AVRAMI LAW FOR A THIN FILM: A MODEL WITH TWO BINARY CELLS

1. Statement and conventions

Model system: an amorphous Si₁₋ₓGeₓ film, x = 0.3, annealed at 550 °C. Composition and temperature enter through three constants: incubation time t₀, nucleation rate I, growth speed v. Their values below are assumed, so the numerical results belong to the model.

Premises:
- The film is laterally unbounded and uniform, and fully amorphous up to t₀.
- After t₀, nuclei appear independently at the steady rate I per unit time and per unit area of film that is still amorphous.
- A nucleus starts with zero radius and spans the film thickness from birth. Growth is therefore two-dimensional.
- Each free edge advances radially at the same constant speed v. Growth stops where grains meet.

Write u = t − t₀. For u ≥ 0 the crystalline area fraction is

X = 1 − exp(−Λ), Λ = π I v² u³/3.

For u < 0, X = 0. The task is to obtain this law from four configurations.

2. Reduction to one point

Choose a point O in the film. Uniformity makes the probability that O is crystalline at time t equal to the expected area fraction X.

Let s be the birth time of a nucleus, counted from t₀. Its free disc has radius v(u − s) at observation. It covers O if the birth lies closer to O than v(u − s). The births that can cover O thus fill a cone in space-time: two directions of area and one of time.

Two features of the real film must be removed first.

(a) Impingement. Let nucleus i be the first whose free disc reaches O. Suppose another nucleus j reached some point Q on the straight line from i to O before i did. From Q, j could continue to O at speed v and arrive before i. This contradicts the choice of i. The path of i is therefore open, and O crystallises at the time given by free discs.

(b) Missing births. No nucleus forms inside a crystal. Add fictitious births there at the same rate I. A fictitious birth at distance d from an earlier nucleus, born a time Δ before it, satisfies d ≤ vΔ. After a further time w its disc reaches at most d + vw ≤ v(Δ + w) from the earlier nucleus. It stays inside the earlier free disc and adds no covered area.

With the fictitious births included, the candidates form a Poisson process of constant density I in space-time. Numbers of candidates in disjoint regions are independent.

3. The two cells

Cut the cone at the birth time s = u/2.

Cell 1: early births, 0 < s < u/2.
Cell 2: late births, u/2 < s < u.

Each cell has one binary variable: n = 0 if it holds no candidate, n = 1 if it holds at least one. Two cells are the fewest that can represent coverage of O by separate early and late births.

The space-time volumes are

Ω₁ = ∫ from 0 to u/2 of π v²(u − s)² ds = (7/8) π v² u³/3,
Ω₂ = ∫ from u/2 to u of π v²(u − s)² ds = (1/8) π v² u³/3.

The early cell has seven times the weight of the late one, because early nuclei have more time to reach O.

Probability of an empty cell: divide a cell of volume Ω into m equal parts. To first order in 1/m, each part holds a candidate with probability IΩ/m. Independence gives

P(empty) = lim (1 − IΩ/m)^m = exp(−IΩ), m → ∞.

Hence

q₁ = exp(−7Λ/8), q₂ = exp(−Λ/8).

4. Solution in closed form

The four configurations (n₁, n₂) are:

(0, 0): probability q₁q₂; O is amorphous.
(0, 1): probability q₁(1 − q₂); O is crystalline.
(1, 0): probability (1 − q₁)q₂; O is crystalline.
(1, 1): probability (1 − q₁)(1 − q₂); O is crystalline.

Add the last three:

X = 1 − q₁q₂ = 1 − exp(−7Λ/8 − Λ/8) = 1 − exp(−Λ).

This is the stated law, with no remainder. The two cells keep the whole volume of the cone; they discard the positions and the multiplicity of births inside each cell, which do not affect whether O is covered.

5. Numbers

Anneal time t = 18000 s. Assumed parameters: t₀ = 3600 s, I = 10⁴ cm⁻² s⁻¹, v = 0.05 nm/s.

Growth time: u = 14400 s.
Largest disc radius: vu = 0.720 µm.
Exponent: Λ = 0.7817.
Empty-cell probabilities: q₁ = 0.5046, q₂ = 0.9069.

Configuration probabilities:

(0, 0): 0.4576
(0, 1): 0.04697
(1, 0): 0.4493
(1, 1): 0.04612

The crystalline fraction is X = 0.5424, both from the sum of the last three lines and from the general formula.

The crystalline fraction rises along an S-shaped curve, carried at first mainly by the configuration (1, 0); at long times (1, 1) overtakes it, while (0, 1) stays small throughout. Plotted are X and its three contributions against the anneal time t, starting at t₀, with t₀ = 3600 s, I = 10⁴ cm⁻² s⁻¹ and v = 0.05 nm/s held fixed. The cut between early and late births stays at half the growth time, so it moves with t.

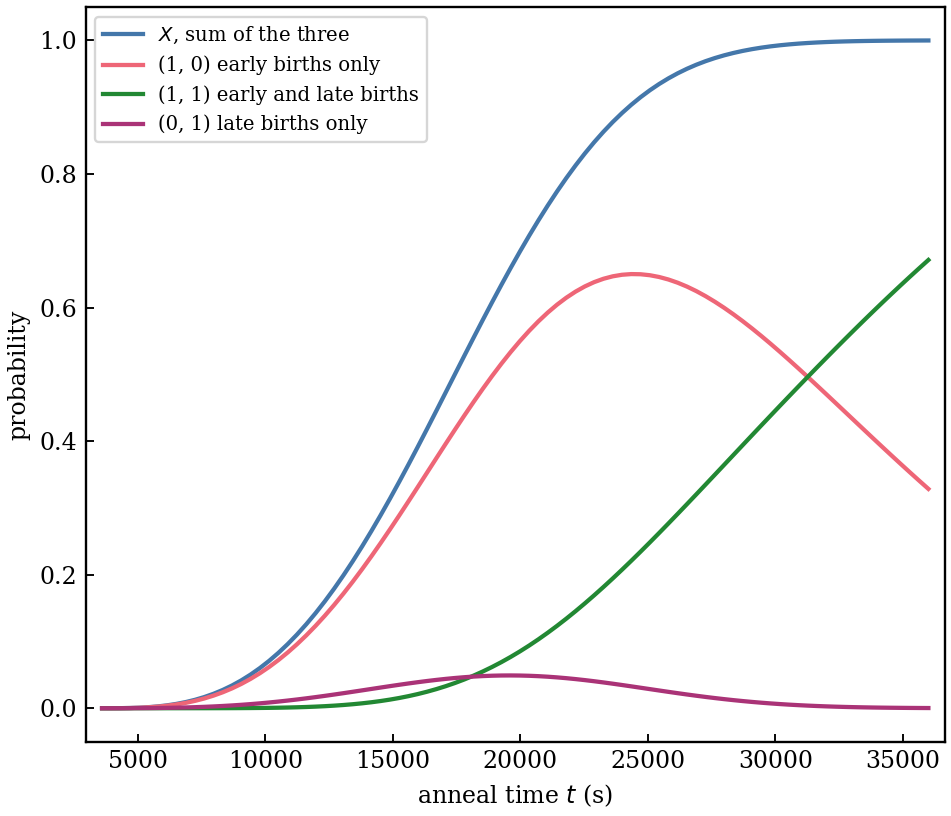

Λ is the mean number of candidate discs over O. The difference Λ − X = 0.2393 is the mean number of discs in excess of the first. The exponential removes this multiple counting.

6. Comparison with the general statement

Other cuts. Put the cut at s = θu, with 0 < θ < 1. The exponents of the empty-cell probabilities become

Λ₁ = Λ[1 − (1 − θ)³], Λ₂ = Λ(1 − θ)³.

Their sum is Λ for every θ. The same holds for any finite number of disjoint cells that fill the cone: the product of the factors exp(−IΩⱼ) contains the sum of the volumes alone.

Counting by position. A nucleus at distance r from O must be born before s = u − r/v. Therefore

Ω = ∫ from 0 to vu of 2πr(u − r/v) dr = π v² u³(1 − 2/3) = π v² u³/3.

The factor 1/3 thus follows from either order of integration.

Rate form. Extending the growth time from u to u + du enlarges the cone by πv²u² du. O must still be amorphous to change state, so

dX/du = π I v² u²(1 − X), X(0) = 0.

Its solution is the same law.

A coarser rule. Give each cell m independent attempts, each successful with probability IΩⱼ/m. Then

X_m = 1 − [(1 − 7Λ/(8m))(1 − Λ/(8m))]^m.

For the numbers above:

m = 1: 0.7149
m = 2: 0.6083
m = 4: 0.5722
m = 8: 0.5566
m → ∞: 0.5424

The values fall towards the Avrami value. The finite-m rule replaces exp(−y) by (1 − y/m)^m, which is smaller for 0 < y ≤ m. It makes an empty cell too rare and X too large. The two-cell model is exact because its cell probabilities are exponentials, whatever the size of the cells.

7. From probability to measured area

Take a window of area A inside the film. Its crystalline fraction has mean X. Two points at least 2vu apart have disjoint cones and are independent. For closer points, the covariance of their states is at most X(1 − X). Integration over pairs of points gives

variance ≤ 4π v² u² X(1 − X)/A.

The bound vanishes as A → ∞, so the area fraction of a large window converges in probability to X. For a square window of side 100 µm, the standard deviation is at most 0.013.

8. Consequences

Half crystallisation. Set Λ = ln 2 and K = πIv²/3:

u½ = (ln 2/K)^(1/3) = 1.38 × 10⁴ s.

The corresponding anneal time is t₀ + u½ = 1.74 × 10⁴ s.

Apparent exponent. A plot of ln[−ln(1 − X)] against ln u has slope 3. Against ln t the slope is

d ln Λ/d ln t = 3t/(t − t₀).

At the chosen anneal time this is 3.75. The excess over the slope against ln u comes from the choice of time origin; the growth remains two-dimensional.

Final grain density. Real nuclei form in the amorphous fraction 1 − X. Let the anneal run to completion under the same premises:

n = I ∫ from 0 to ∞ of exp(−Ku³) du = I Γ(4/3) K^(−1/3).

The model gives n = 1.40 × 10⁸ cm⁻² and a mean grain area 1/n = 0.716 µm². Since K is proportional to Iv², n scales as (I/v)^(2/3): faster nucleation gives smaller grains, faster growth gives larger ones.

9. Problems with solutions

Problem 1. Choose the cut so that both cells are empty with equal probability.

Solution. Require (1 − θ)³ = 1/2. Then θ = 1 − 2^(−1/3) = 0.206. Each cell is empty with probability exp(−Λ/2) = 0.6765. The square of this number is exp(−Λ), as before.

Problem 2. At t₀ the film also receives randomly placed nuclei of mean density N₀ = 10⁷ cm⁻², an assumed value. They follow a Poisson distribution independent of the later births. Find X.

Solution. Add a third binary cell: the disc of radius vu around O at s = 0. It is empty with probability exp(−πN₀v²u²). O is amorphous if all three cells are empty, so

X = 1 − exp(−πN₀v²u² − πIv²u³/3) = 0.6112.

The quadratic term comes from nuclei of one common age, the cubic term from steady births.

Problem 3. Two made-up readings are X_a = 0.2 at t_a = 12000 s and X_b = 0.7 at t_b = 20000 s. Find t₀ and K, assuming the law of section 1.

Solution. Define y = [−ln(1 − X)]^(1/3). The law becomes the straight line y = K^(1/3)(t − t₀). Hence

K^(1/3) = (y_b − y_a)/(t_b − t_a), t₀ = t_a − y_a/K^(1/3).

The readings give K = 1.87 × 10⁻¹³ s⁻³ and t₀ = 1390 s. They fix the product Iv² = (3/π)K. Separating I from v needs one more quantity, such as the final grain density, which depends on I/v.